# Pixel noise and row noise from a demosaiced dark frame

Bilinear demosaicing averages a different number of raw pixels at different sites, so a uniform raw noise leaves it as a periodic pattern of variances. The pattern carries enough information to recover the raw noise. Here it is used to separate two noise sources of a model phone sensor with 1 µm pixels when only the interpolated red plane has been saved.

## The problem

A series of 401 dark frames is demosaiced and stored. The black level is high enough that nothing is clipped. Interpolation is done without rounding, and no white balance, sharpening or denoising is applied. Even rows hold red and green pixels, odd rows hold green and blue ones, and red sits on even columns.

For each of the four kinds of site, the variance of the red output over the frames is taken at 100 sites and averaged. The readings below are made up for this exercise and rounded to 0.01 DN², where DN is the digital number.

| Class | Site at which red is evaluated | Variance (DN²) |
|---|---|---|
| A | red pixel | 40.21 |
| B | green pixel in a red row | 21.86 |
| C | green pixel in a blue row | 20.09 |
| D | blue pixel | 11.03 |

The conversion gain, also made up, is $g$ = 4.00 DN per electron with a standard error of 0.04 DN per electron, obtained independently of these frames.

**Find** the rms noise of a single pixel and the rms noise common to a row, both in electrons, with their standard errors.

## Noise model

After subtraction of its mean over time, the raw value in row $i$ and column $j$ is

$$x_{ij}=p_{ij}+q_i .$$

The pixel term $p_{ij}$ has variance $v$ and is independent for each pixel. The row term $q_i$ has variance $r$ and is shared by all pixels of a row, but independent between rows. Both are Gaussian, independent of each other and independent from frame to frame.

An interpolated value is a weighted sum $\sum w_{ij}x_{ij}$ whose weights add up to 1. Its variance is

$$\operatorname{Var}=v\sum_{ij}w_{ij}^2+r\sum_i\Big(\sum_j w_{ij}\Big)^2 .$$

Pixel noise depends on the individual weights; row noise depends on the total weight in each row. For red this gives:

- **A:** the raw value is kept, so $y_A=v+r$.
- **B:** the left and right neighbours are averaged. They share a row, so $y_B=v/2+r$.
- **C:** the upper and lower neighbours are averaged. They lie in two rows, so $y_C=v/2+r/2$.
- **D:** four diagonal neighbours are averaged, two in each of two rows, so $y_D=v/4+r/2$.

Classes B and C use the same number of pixels. Their difference, $r/2$, is the signature of row noise.

## Site averages and the apparent gain

The four classes are equally frequent. The site-averaged red variance is therefore

$$\overline{y}_{\rm red}=\frac{9}{16}v+\frac34 r .$$

Blue gives the same result, because exchanging the roles of the two row types maps one plane onto the other.

Green is kept at half of the sites. At the other half it is the mean of the upper, lower, left and right neighbours. The row weights are then 1/4, 1/2 and 1/4, and the variance is $v/4+3r/8$. Hence

$$\overline{y}_{\rm green}=\frac58 v+\frac{11}{16}r .$$

For independent raw noise, $r=0$, the averages are $5v/8$ in green and $9v/16$ in red and blue.

These reductions do not mean that the plane holds more independent information. Take $r=0$. A red site and the green site to its right share one red pixel, so their covariance is $v/2$ and their correlation coefficient is $1/\sqrt2$.

The effect on a large-area mean follows from counting weights. With periodic boundaries, each red pixel enters its own site with weight 1, four sites with weight 1/2 and four with weight 1/4, a total of 4. For $M$ output sites there are $M/4$ red pixels, and the variance of the mean is

$$\frac{1}{M^2}\,\frac M4\,4^2v=\frac{4v}{M}.$$

Treating the outputs as independent with variance $9v/16$ would give $9v/(16M)$, too small by a factor of 64/9.

## Errors of the readings

Sites of one class are taken on every fourth row, one site per row. Each interpolation reaches at most one row up or down, so no two chosen sites share a raw row. The four classes use separate bands of rows that share no raw row either. All readings are then independent.

One site observed in $N$ frames gives a sample variance with $N-1$ degrees of freedom. Averaging over $K$ independent sites gives $\nu=K(N-1)$, here 40000. For Gaussian noise the standard error of a reading is

$$\sigma_k=y_k\sqrt{\frac{2}{\nu}},$$

with the measured $y_k$ inserted for its expectation. The relative error is 0.707 percent in every class. Rounding adds an error with standard deviation equal to the rounding step divided by $\sqrt{12}$. This is less than a twentieth of the smallest $\sigma_k$ and is left out of the weights.

## Solving for the two variances

Write the model as $y_k=a_kv+b_kr$, with

$$a=(1,\tfrac12,\tfrac12,\tfrac14),\qquad b=(1,1,\tfrac12,\tfrac12).$$

The best-fitting variances minimise

$$\chi^2=\frac{\nu}{2}\sum_k\frac{(y_k-a_kv-b_kr)^2}{y_k^2},$$

where the weights $1/y_k^2$ are held fixed during the minimisation. Define

$$S_{aa}=\sum_k\frac{a_k^2}{y_k^2},\quad S_{ab}=\sum_k\frac{a_kb_k}{y_k^2},\quad S_{bb}=\sum_k\frac{b_k^2}{y_k^2},$$

$$S_a=\sum_k\frac{a_k}{y_k},\quad S_b=\sum_k\frac{b_k}{y_k},\quad \Delta=S_{aa}S_{bb}-S_{ab}^2 .$$

Setting both derivatives of $\chi^2$ to zero gives

$$S_{aa}v+S_{ab}r=S_a,\qquad S_{ab}v+S_{bb}r=S_b,$$

and therefore

$$v=\frac{S_{bb}S_a-S_{ab}S_b}{\Delta},\qquad r=\frac{S_{aa}S_b-S_{ab}S_a}{\Delta}.$$

The readings yield $v$ = 36.47 DN² and $r$ = 3.72 DN².

## How the errors carry through

A small change $\delta y_k$ of the readings changes the results by

$$\delta v=\sum_k\frac{S_{bb}a_k-S_{ab}b_k}{\Delta\,y_k^2}\,\delta y_k,\qquad
\delta r=\sum_k\frac{S_{aa}b_k-S_{ab}a_k}{\Delta\,y_k^2}\,\delta y_k .$$

The weights also depend on the readings. Their change enters the normal equations multiplied by the residuals $y_k-a_kv-b_kr$. These vanish when the expected readings obey the model, so the weights add nothing to first order about that point. The coefficients are evaluated at the measured readings:

| Class | $\sigma_k$ (DN²) | $\partial v/\partial y_k$ | $\partial r/\partial y_k$ |
|---|---|---|---|
| A | 0.284 | 1.00 | -0.50 |
| B | 0.155 | -1.01 | 1.01 |
| C | 0.142 | 2.00 | -1.00 |
| D | 0.078 | -1.98 | 1.98 |

Because the readings are independent, squaring these changes and averaging gives

$$\operatorname{Var}(v)=\frac{2}{\nu}\frac{S_{bb}}{\Delta},\qquad
\operatorname{Var}(r)=\frac{2}{\nu}\frac{S_{aa}}{\Delta},\qquad
\operatorname{Cov}(v,r)=-\frac{2}{\nu}\frac{S_{ab}}{\Delta}.$$

The standard errors are 0.46 DN² for $v$ and 0.30 DN² for $r$. Their correlation coefficient is -0.95. It is negative because every class contains both variances with positive coefficients: a larger $v$ can be partly offset by a smaller $r$.

The rms values in electrons are $\sigma_p=\sqrt v/g$ and $\sigma_q=\sqrt r/g$. Taking logarithms and differentiating gives

$$\frac{\delta\sigma_p}{\sigma_p}=\frac{\delta v}{2v}-\frac{\delta g}{g}.$$

The gain error is independent of the variance errors, so

$$\left(\frac{\Delta\sigma_p}{\sigma_p}\right)^2=\frac{\operatorname{Var}(v)}{4v^2}+\left(\frac{\Delta g}{g}\right)^2,$$

where $\Delta\sigma_p$ and $\Delta g$ are standard errors. The same expression with $r$ in place of $v$ holds for $\sigma_q$.

## Result

| Quantity | Value (electrons) | Standard error (electrons) |
|---|---|---|
| Pixel noise $\sigma_p$ | 1.510 | 0.018 |
| Row noise $\sigma_q$ | 0.482 | 0.020 |

The readings were constructed from a pixel noise of 1.5 electrons and a row noise of 0.5 electrons, with small deviations added. Both inferred values lie within two standard errors of these inputs.

## Checks on the answer

**Does the model fit?** The minimum is $\chi^2$ = 0.84. Four readings and two fitted parameters leave two degrees of freedom, for which the expected value is 2. The readings give no reason to reject the model.

**Is row noise needed?** Setting $r=0$ leaves one parameter, with

$$v_0=\frac{S_a}{S_{aa}},\qquad \chi^2_0=\frac{\nu}{2}\left(4-\frac{S_a^2}{S_{aa}}\right).$$

This gives $\chi^2_0$ = 157 for three degrees of freedom, more than ten times the expected value of 3. The fit would also report a pixel noise of 1.618 electrons, because it assigns row noise to the pixels.

How strongly do the readings speak against a sensor without row noise? The plot shows $\chi^2$ against an assumed row noise $\sigma_q$, with $v$ refitted at every value while the four readings and the gain $g$ = 4.00 DN per electron are held fixed. The curve falls from 157 at zero row noise to its minimum of 0.84 at $\sigma_q$ = 0.482 electrons, then rises steeply again.

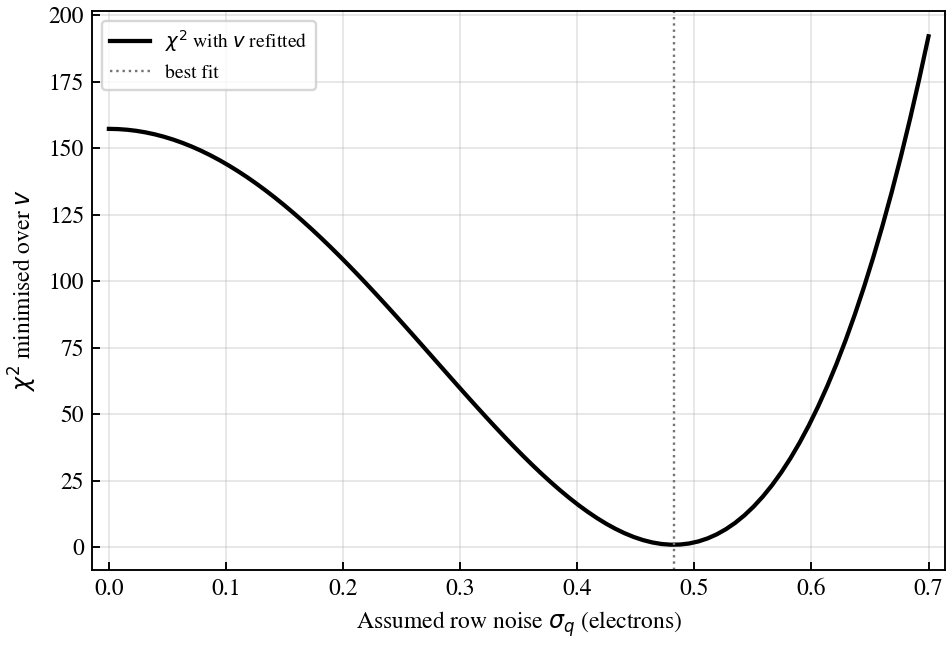

**What would a site average report?** The mean of the four readings corresponds to an rms value of 1.207 electrons. The raw noise, including the row term, is $\sqrt{v+r}/g$ = 1.585 electrons. Reading the first number as raw noise would mistake the averaging in the interpolation for a quieter sensor.

**What should the green plane show?** The fit predicts a site-averaged green variance of 25.35 DN². Its standard error must include the covariance:

$$\operatorname{Var}(\overline y_{\rm green})=\frac{25}{64}\operatorname{Var}(v)+\frac{121}{256}\operatorname{Var}(r)+\frac{55}{64}\operatorname{Cov}(v,r).$$

The result is 0.11 DN². Dropping the covariance would give 0.35 DN², more than twice as much. The two variances are individually less certain than this combination of them, so the covariance has to be stored with the fitted values.